# Self-consistent induced dipoles and the order of n-body induction

## 1. Premises and conventions

- $N$ molecules at fixed positions $\mathbf r_i$. Each has one polarisable point with a symmetric, positive definite polarisability $\alpha_i$.
- Response is linear. Induced moments are point dipoles $\boldsymbol\mu_i$, without damping. Permanent charges and moments, and all $\alpha_i$, do not depend on the neighbours.
- Gaussian convention: charges interact by $qq'/r$, and $\alpha$ is a volume. For SI energies, replace $e^2$ by $e^2/(4\pi\varepsilon_0)$.
- With $\mathbf r=\mathbf r_i-\mathbf r_j=r\mathbf n$, a dipole at $j$ makes at $i$ the field $T_{ij}\boldsymbol\mu_j$, where
$$T_{ij}=\nabla\nabla\frac1r=\frac{3\mathbf n\mathbf n^{T}-1}{r^3},\qquad T_{ii}=0 .$$
- The permanent field at $i$ comes from the other molecules: $\mathbf F^0_i=\sum_{a\ne i}\mathbf F_i^{(a)}$.

Stack the vectors into $\mu$ and $F_0$ ($3N$ components) and the blocks into $\alpha$ (block diagonal) and $T$. Since $T_{ij}$ is symmetric and even in $\mathbf n$, $T$ is symmetric.

## 2. Dipoles and energy

Creating a dipole $\mathbf m_i$ costs $\tfrac12\mathbf m_i^T\alpha_i^{-1}\mathbf m_i$: in a field $\mathbf F$, minimising this cost minus $\mathbf m_i\cdot\mathbf F$ returns $\mathbf m_i=\alpha_i\mathbf F$. Dipole pairs add $-\sum_{i<j}\mathbf m_i^TT_{ij}\mathbf m_j$. Hence
$$U(m)=\tfrac12m^T\alpha^{-1}m-m^TF_0-\tfrac12m^TTm .$$
Setting the gradient to zero gives $\alpha^{-1}\mu-F_0-T\mu=0$. If $\alpha^{-1}-T$ is invertible,
$$\boxed{\mu=(\alpha^{-1}-T)^{-1}F_0}$$
Insert $(\alpha^{-1}-T)\mu=F_0$ into $U$:
$$E=U(\mu)=\tfrac12\mu^TF_0-\mu^TF_0=\boxed{-\tfrac12F_0^T\mu}$$
The factor ½ is the polarisation cost and the dipole–dipole energy combined. $E$ is the induction energy; the interaction of the permanent moments is separate.

## 3. Series and its convergence

Let $K=\alpha^{1/2}T\alpha^{1/2}$, a real symmetric matrix. Then
$$\alpha^{-1}-T=\alpha^{-1/2}(1-K)\alpha^{-1/2},\qquad(\alpha^{-1}-T)^{-1}=\alpha^{1/2}(1-K)^{-1}\alpha^{1/2}.$$
Expand $(1-K)^{-1}=\sum_mK^m$ and use $\alpha^{1/2}K^m\alpha^{1/2}=\alpha(T\alpha)^m$:
$$\boxed{E=-\tfrac12\sum_{m=0}^{\infty}F_0^T\alpha(T\alpha)^mF_0}$$

**Condition.** Let $K$ have orthonormal eigenvectors $v_k$ with eigenvalues $\kappa_k$, and let $c_k=v_k^T\alpha^{1/2}F_0$. Term $m$ is $-\tfrac12\sum_kc_k^2\kappa_k^m$.

- If all $|\kappa_k|<1$, each geometric series converges.
- If some $|\kappa_k|\ge1$ has $c_k\ne0$, the terms with even $m$ have magnitude at least $\tfrac12c_k^2$, so the series diverges.

Thus the series converges for every vector $F_0$ if and only if the spectral radius $\rho(K)<1$. Then $1-K$ is positive definite and $\mu$ is the minimum of $U$.

**Isotropic pair.** With the axis along $z$, $T_{AB}=\mathrm{diag}(-1,-1,2)/R^3$. The eigenvalues of $K$ are $\pm2s$ once and $\pm s$ twice, where $s=\sqrt{\alpha_A\alpha_B}/R^3$. So $\rho=2s$, and
$$\rho<1\iff R^6>4\alpha_A\alpha_B .$$

## 4. Order of the n-body terms

Define the n-body energies $V(S)$ recursively for every cluster $C$:
$$E(C)=\sum_{S\subseteq C}V(S).$$
"Order" means the power of a common scale factor on all $\alpha_i$; the series converges when this factor is small enough. Write out both permanent fields:
$$E=-\tfrac12\sum_m\sum_{i_0\dots i_m}\sum_{a\ne i_0}\sum_{b\ne i_m}\mathbf F_{i_0}^{(a)T}\alpha_{i_0}T_{i_0i_1}\alpha_{i_1}\cdots T_{i_{m-1}i_m}\alpha_{i_m}\mathbf F_{i_m}^{(b)} .$$

1. A term depends on the molecules in its label set $L=\{a,i_0,\dots,i_m,b\}$ and on no others. It occurs in $E(C)$ exactly when $L\subseteq C$.
2. Let $W(S)$ be the sum of terms with $L=S$. Then $E(C)=\sum_{S\subseteq C}W(S)$. The recursion has one solution, so $V=W$.
3. A term has $m+1$ factors $\alpha$ and at most $m+3$ different labels. An n-body term therefore needs $m+1\ge n-2$.

**The bound is attained for each $n\ge3$.** Place a charge $q_a$, then $n-2$ neutral isotropic molecules without permanent moments, then a charge $q_b$ on a line, with $q_aq_b>0$. Along the line all $T_{ij}=2/r_{ij}^3>0$, while the two charges make opposite fields at every molecule between them. At order $\alpha^{n-2}$ all $n$ labels of an n-body term differ, so the two charges are the sources and the inner molecules are the polarised sites. Every ordering of the inner molecules then contributes with the same positive sign, so the sum is not zero.

$$\boxed{\text{n-body induction first appears at order }\alpha^{n-2}\quad(n\ge3)}$$

For $n=2$ the induction energy starts at $\alpha^1$, because $m\ge0$. The pair terms of order $\alpha^0$ are the permanent electrostatics.

## 5. Illustration: a model of I⁻(H₂O)₃

**Model.** The ion (charge $-e$) and three water points form a regular tetrahedron of edge $R$. The ion is at the origin and the waters at $R\mathbf u_k$, with $\mathbf u_k\cdot\mathbf u_l=\tfrac12$ for $k\ne l$. Each water has a permanent point dipole $-e\ell\,\mathbf u_k$, directed at the ion. Polarisabilities are isotropic.

Assumed parameters: $R=$ 3.6 Å, $\alpha_I=$ 10 Å³, $\alpha_w=$ 1.4 Å³, $\ell=$ 0.4 Å. The results are the model's.

Use $A=\alpha_I/R^3$, $w=\alpha_w/R^3$, $d=\ell/R$, fields in $e/R^2$ and energies in $e^2/R$.

**Fields.** From $T_{ij}$ with $\mathbf n=\mathbf u_k-\mathbf u_l$ between waters:

- at the ion, from water $k$: $-2d\,\mathbf u_k$
- at water $k$, from the ion: $-\mathbf u_k$
- at water $k$, from water $l$: $\tfrac d2(3\mathbf u_k-\mathbf u_l)$

**Three-body, order $\alpha^1$.** Each site $i$ with two different sources gives $-\alpha_i\mathbf F_i^{(a)}\cdot\mathbf F_i^{(b)}$. The scalar products are:

- at the ion, two waters: $2d^2$, 3 cases
- at a water, ion and water: $-\tfrac54d$, 6 cases
- at a water, two waters: $\tfrac{13}8d^2$, 3 cases

$$V_3^{(1)}=-6Ad^2+\tfrac{15}2wd-\tfrac{39}8wd^2 .$$

**Four-body, order $\alpha^2$.** All four labels differ. Each pair of polarised sites $i,j$ gives
$$-\alpha_i\alpha_j\left[\mathbf F_i^{(a)T}T_{ij}\mathbf F_j^{(b)}+\mathbf F_i^{(b)T}T_{ij}\mathbf F_j^{(a)}\right].$$

- Ion and water $k$, sources $l,m$: $T_{0k}(3\mathbf u_k-\mathbf u_m)=\tfrac92\mathbf u_k+\mathbf u_m$, whose product with $\mathbf u_l$ is $\tfrac{11}4$. The bracket is $2(-2d)(\tfrac d2)\tfrac{11}4=-\tfrac{11}2d^2$, 3 cases.
- Waters $k,l$, sources ion and $m$: $T_{kl}\mathbf u_k=\tfrac12(\mathbf u_k-3\mathbf u_l)$, and $(\mathbf u_k-3\mathbf u_l)\cdot(3\mathbf u_l-\mathbf u_m)=-\tfrac{13}2$. The bracket is $2(-\tfrac12)(\tfrac d2)(-\tfrac{13}2)=\tfrac{13}4d$, 3 cases.

$$V_4^{(2)}=\tfrac{33}2Awd^2-\tfrac{39}4w^2d .$$

**Convergence.** The ion–water pair criterion requires $R>$ 1.96 Å, which holds. For the whole cluster, diagonalising $K$ gives $\rho=$ 0.291, below 1, so the series converges.

**All orders.** Solve for $\mu$ in every subcluster. Single molecules have $E=0$, and by symmetry
$$\begin{aligned}V_2&=3E_{Iw}+3E_{ww},\\V_3&=3E_{Iww}+E_{www}-6E_{Iw}-6E_{ww},\\V_4&=E_{Iwww}-3E_{Iww}-E_{www}+3E_{Iw}+3E_{ww}.\end{aligned}$$
The same combinations apply order by order. Energies in meV:

| Order | two-body | three-body | four-body |
|---|---:|---:|---:|
| $\alpha^1$ | -251.32 | 29.29 | 0 |
| $\alpha^2$ | -33.93 | -8.33 | 1.34 |
| $\alpha^3$ and higher | -7.35 | -3.44 | 0.17 |
| all orders | -292.61 | 17.52 | 1.51 |

The four-body entry at $\alpha^2$ is the sum of 5.24 meV from ion–water coupling and -3.90 meV from water–water coupling. The first part is proportional to $\alpha_I$ and is the larger in magnitude, so the polarisable anion sets the sign of this entry.

The four-body energy $V_4$, at order $\alpha^2$ and to all orders, is plotted against the ion polarisability $\alpha_I$, with $R=$ 3.6 Å, $\alpha_w=$ 1.4 Å³ and $\ell=$ 0.4 Å held fixed. The $\alpha^2$ line crosses zero at $\alpha_I=$ 7.45 Å³, where the ion–water and water–water parts cancel. The all-orders energy likewise changes from negative to positive as the ion becomes more polarisable.

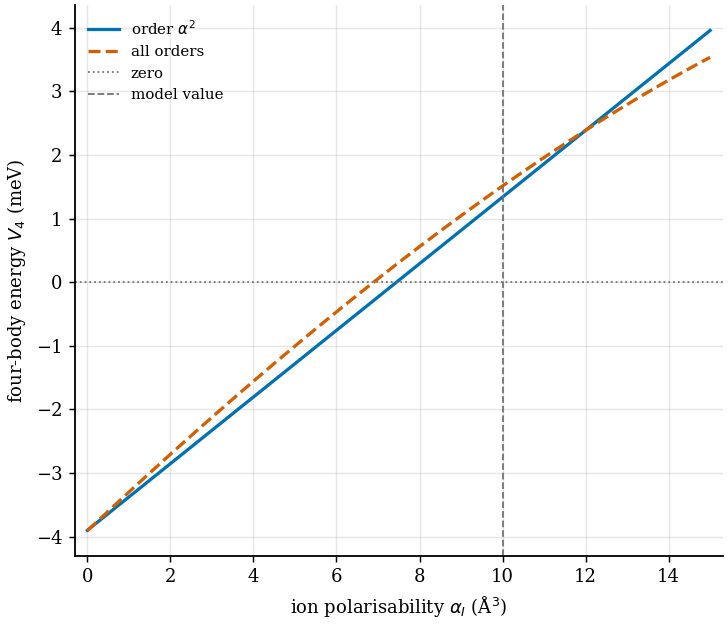

The three columns add up to the self-consistent induction energy $E=-\tfrac12F_0^T\mu=$ -273.58 meV.